# Parity cost of a shortened BCH code for a flash sector

**The result.** Let $m\ge 2$, $t\ge 1$ and $k\ge 1$ be integers with

$$k+mt\le 2^m-1 .$$

Then a shortened binary BCH code over $GF(2^m)$ stores $k$ data bits with at most $mt$ parity bits, corrects any $t$ wrong bits, and has a rate of at least $k/(k+mt)$.

**Conventions.** Put $N=2^m-1$. Let $\alpha$ be a primitive element of $GF(2^m)$, so that $\alpha^0,\dots,\alpha^{N-1}$ are the $N$ different nonzero elements. A word $(c_0,\dots,c_{N-1})$ of bits is written as the polynomial $c(x)=\sum_i c_i x^i$. The BCH code of length $N$ consists of the binary words with

$$c(\alpha^j)=0,\qquad j=1,2,\dots,2t .$$

The weight of a word is its number of ones, and the distance of two words is the number of places in which they differ. An error is a stored bit that is read inverted. The number of bits read equals the number stored.

## 1. At "corrects $t$ errors"

**Problem.** The code is defined by $2t$ zeros. Show that two different codewords differ in at least $2t+1$ places, and that this suffices to correct $t$ errors.

**Solution.** The conditions are linear, so the sum of two codewords is a codeword, and its weight is their distance. It is therefore enough to exclude a nonzero codeword of weight $w\le 2t$.

Suppose there is one, with ones at the places $i_1,\dots,i_w$. Put $X_l=\alpha^{i_l}$. These elements are nonzero, and they are different because the places lie between $0$ and $N-1$. The first $w$ conditions read

$$\sum_{l=1}^{w}X_l^{\,j}=0,\qquad j=1,\dots,w .$$

Thus the square matrix $V$ with entries $V_{jl}=X_l^{\,j}$ sends the column $(1,\dots,1)^T$ to zero. Its determinant is, by Vandermonde's formula,

$$\det V=\prod_{l}X_l\prod_{a<b}(X_b-X_a).$$

This formula is a polynomial identity with integer coefficients, so it may be read in $GF(2^m)$. Every factor is nonzero there, and a field has no zero divisors. Hence $V$ is invertible and cannot send a nonzero column to zero. The assumed codeword does not exist.

Now let a codeword $c$ be stored and let at most $t$ bits be read wrongly. If another codeword $c'$ also lay within distance $t$ of the word read, the triangle inequality would put $c$ and $c'$ within distance $2t$ of each other. This has been excluded. The stored word is therefore the one codeword within distance $t$ of the word read, and a search for it restores the data.

The argument makes no distinction between data and parity. The $t$ errors may lie in either, and errors in both count together.

## 2. At "$mt$", where the definition suggests $2mt$

**Problem.** Each of the $2t$ conditions is an equation in $GF(2^m)$, worth $m$ binary equations. Show that half of the conditions are redundant.

**Solution.** Take any $\beta$ in $GF(2^m)$ and square $c(\beta)$. The cross terms carry a factor $2$, which is zero in this field, and each bit obeys $c_i^2=c_i$. Hence

$$c(\beta)^2=\sum_i c_i^2\beta^{2i}=\sum_i c_i(\beta^2)^i=c(\beta^2).$$

A zero at $\alpha^j$ therefore brings a zero at $\alpha^{2j}$, then at $\alpha^{4j}$, and so on.

Each $j$ from $1$ to $2t$ has the form $j=2^a u$ with $u$ odd and $u\le 2t-1$. The condition at $j$ follows from the condition at $u$ by $a$ squarings. What remains is

$$c(\alpha^u)=0,\qquad u=1,3,5,\dots,2t-1 ,$$

which is $t$ conditions.

As a vector space over $GF(2)$, the field $GF(2^m)$ has dimension $m$. Written in a basis, each remaining condition becomes $m$ linear equations for the bits $c_i$. Together there are $mt$ binary equations. Some of them may depend on others, so their rank $r$ obeys

$$r\le mt .$$

The step uses $c_i^2=c_i$ and so belongs to binary symbols.

## 3. At "parity bits"

**Problem.** A rank is not yet a set of stored bits. Show that the data can be stored unchanged, followed by exactly $r$ parity bits.

**Solution.** The minimal polynomial of $\alpha^u$ is the monic binary polynomial of least degree that vanishes at $\alpha^u$. Its degree is at most $m$, because the $m+1$ elements $1,\alpha^u,\dots,\alpha^{mu}$ of an $m$-dimensional space are linearly dependent. It is irreducible, and it divides every binary polynomial that vanishes at $\alpha^u$.

Let $g(x)$ be the product of the *different* minimal polynomials among those for $u=1,3,\dots,2t-1$. Different monic irreducible polynomials have no common factor. A word $c(x)$ thus satisfies all conditions if and only if $g(x)$ divides $c(x)$. The codewords of length $N$ are the multiples $q(x)g(x)$ with $\deg q<N-\deg g$. They form a space of dimension $N-\deg g$, so the rank of the preceding comment is $r=\deg g$.

To encode, write the $k$ data bits as a polynomial $d(x)$ of degree below $k$ and divide with remainder:

$$x^r d(x)=q(x)g(x)+p(x),\qquad \deg p<r .$$

Addition and subtraction agree for binary coefficients, so

$$c(x)=x^r d(x)+p(x)=q(x)g(x)$$

is a multiple of $g$. Its upper $k$ coefficients are the data, and its lower $r$ coefficients are the parity bits.

## 4. At "whenever $k+mt\le 2^m-1$"

**Problem.** The encoder of the preceding comment runs for any $k$. Show what the length condition protects, and complete the proof of the result.

**Solution.** The encoded word has length $k+r$. First let $k+r\le N$. Append $N-k-r$ zeros at the high-order end. The outcome is a codeword of length $N$, so two different encoded words differ in at least $2t+1$ places. The appended zeros agree in both words and contribute nothing to this distance. They need not be stored, since the decoder knows them. This is shortening: it removes data positions, keeps all $r$ parity bits, and does not lower the guaranteed distance.

Now let $k+r>N$. The polynomial $x^N+1$ then fits into the available length. It vanishes at every nonzero element of the field, because $\beta^N=1$ there. Hence $g$ divides it, and the encoder can produce it. Its weight is $2$. Two encoded words at distance $2$ do not allow even one error to be corrected: if one of the two differing bits is inverted, the word read is equally far from both. The reason is that places $0$ and $N$ carry the same label $\alpha^0=\alpha^N$, so the differences in the Vandermonde product no longer all survive.

The condition on this generator is thus $k+r\le N$. Since $r\le mt$, it is met whenever $k+mt\le N$, and the rate obeys

$$\frac{k}{k+r}\ \ge\ \frac{k}{k+mt}.$$

This proves the result.

## 5. At "at most"

**Problem.** Take $m=4$ and $\alpha^4=\alpha+1$. Find $g$ for $t=2$ and for $t=3$. Compare the parity with $mt$, and check the distance of the code for $t=2$ shortened to two data bits.

**Solution.** The polynomial $x^4+x+1$ has no binary root and differs from $(x^2+x+1)^2=x^4+x^2+1$, so it is irreducible. The order of $\alpha$ divides 15. It is neither $1$ nor $3$, because $\alpha$ satisfies no binary equation of degree below $4$, and it is not $5$, because $\alpha^5=\alpha^2+\alpha\ne1$. Hence $\alpha$ is primitive.

The element $\alpha^3$ has order $5$ and is a root of $x^4+x^3+x^2+x+1$. Repeated squaring gives the four different exponents $3,6,12,9$, so this is its minimal polynomial. The element $\alpha^5$ has order $3$. Its exponents under squaring are $5$ and $10$, then $5$ again, and its minimal polynomial is $x^2+x+1$, of degree $2$ instead of $4$.

With coefficients reduced modulo 2,

$$g_2=(x^4+x+1)(x^4+x^3+x^2+x+1)=x^8+x^7+x^6+x^4+1,$$

$$g_3=g_2\,(x^2+x+1)=x^{10}+x^8+x^5+x^4+x^2+x+1 .$$

For $t=2$ the parity is $8=mt$. For $t=3$ it is $10$, while $mt=12$. With $t=3$ and $k=5$ one has $k+mt=17>15$, yet $k+r=15$ fits. The condition with $mt$ is therefore sufficient and not necessary.

For $t=2$ and $k=2$ the stored length is $10$. The nonzero codewords are $g_2$, $xg_2$ and

$$(x+1)g_2=x^9+x^6+x^5+x^4+x+1 .$$

Their weights are $5$, $5$ and $6$, so the least distance is $5=2t+1$.

The same code shows what $t+1$ errors can do. Store the zero word and invert three of the five places in which $g_2$ has ones. The word read is at distance $3$ from the zero word and at distance $2$ from $g_2$. A decoder that returns the codeword within distance $2$ delivers $g_2$, which is wrong data without a warning.

## 6. At "at most", once more: when the full $mt$ is due

**Problem.** Let $m=2h$ be even and $2t-1<2^h$. Show that $r=mt$, so that no parity bit is saved by coinciding or short minimal polynomials.

**Solution.** By the squaring rule, $g$ vanishes at $\alpha^e$ for every exponent

$$e=u2^s,\qquad u=1,3,\dots,2t-1,\quad s=0,\dots,m-1 .$$

These are $mt$ pairs $(u,s)$. If they give $mt$ different elements, $g$ has at least $mt$ roots and $r\ge mt$. Together with $r\le mt$ this gives equality.

Suppose two pairs give the same element. Exponents count modulo $N$, and $2^m\equiv1$. Multiplication by a power of 2 brings the coincidence to the form

$$u2^d\equiv v \pmod N,\qquad 0\le d<m ,$$

with $u$ and $v$ odd and below $2^h$. If $d>h$, multiply by $2^{m-d}$. This gives $v2^{m-d}\equiv u$ with $1\le m-d<h$, which is the same form with $u$ and $v$ exchanged. One may therefore take $d\le h$. Then

$$1\le u2^d\le(2^h-1)2^h=2^m-2^h<N ,$$

and also $1\le v<N$. Two congruent numbers in this range are equal, so $u2^d=v$. Since $v$ is odd, $d=0$ and $u=v$. The exchanged case has a shift of at least $1$ and is thereby excluded. The two pairs were the same pair.

The example with $m=4$ and $t=3$ does not contradict this: there $2t-1=5$ exceeds $2^h=4$.

## 7. At the sector itself

**Problem.** A flash sector holds 1 KiB of data, that is 1024 bytes of 8 bits. It is protected by a code with $m=$ 14 and $t=$ 24. Find the parity, the stored length and the rate. Decide whether a smaller field would do, and bound what any other binary block code could save.

**Solution.** *Length condition.* The data number $k=$ 8192 bits, and the parity bound is $mt=$ 336 bits. Their sum is 8528, while $N=$ 16383. The condition holds, so the result applies.

*Parity.* Here $m$ is even, and the largest odd index $2t-1=$ 47 lies below $2^{m/2}=$ 128. By the preceding comment the parity is exactly $mt$, which is 336 bits or 42 bytes. The stored codeword has 1066 bytes, and shortening has removed 7855 data positions from the full code.

*Rate.* Because $r=mt$, the lower bound on the rate is attained:

$$\frac{k}{k+r}=\frac{k}{k+mt}.$$

Its value is 0.9606. Relative to the data, the parity adds 4.10 percent. Any 24 wrong bits among the 8528 stored bits are corrected.

*Field size.* With $m=$ 13 the full length would be 8191. This is less than $k$ before any parity is added, and a still smaller $m$ gives a still shorter code. For one codeword of this construction per sector, $m=$ 14 is therefore the smallest choice. 

*Room for a larger $t$.* At fixed $k$ and $m$, each further unit of $t$ raises the parity bound by $m=$ 14 bits. The condition $k+mt\le N$ admits values up to

$$t_{\max}=\left\lfloor\frac{N-k}{m}\right\rfloor ,$$

which is 585.

*What another code could save.* Consider any binary block code with $2^k$ codewords of length $k+r'$ that corrects $t$ errors. The sets of words within distance $t$ of the codewords must not overlap. Each set has $\sum_{i=0}^{t}\binom{k+r'}{i}$ members, and all of them fit among $2^{k+r'}$ words. Dividing by $2^k$ and using $\binom{k+r'}{i}\ge\binom{k}{i}$ gives

$$2^{r'}\ \ge\ \sum_{i=0}^{t}\binom{k+r'}{i}\ \ge\ \sum_{i=0}^{t}\binom{k}{i}.$$

For the sector this requires $r'\ge$ 233. No such code can therefore save more than 103 of the 336 parity bits. The inequality does not assert that a code with this saving exists.

The number of parity bits is plotted against $t$ for $k=$ 8192 data bits, with the BCH parity $mt$ at $m=$ 14 as a line and the lower bound on $r'$ as points. The gap between them, which limits the possible saving, widens as $t$ grows. The vertical line marks the sector's $t=$ 24.

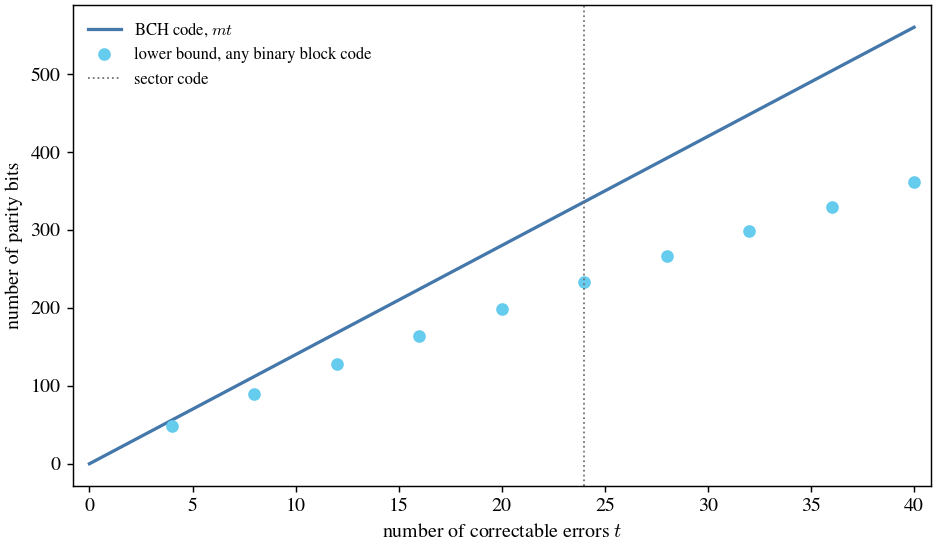

The sector thus needs 42 parity bytes for its 1024 data bytes, at a rate of 0.9606.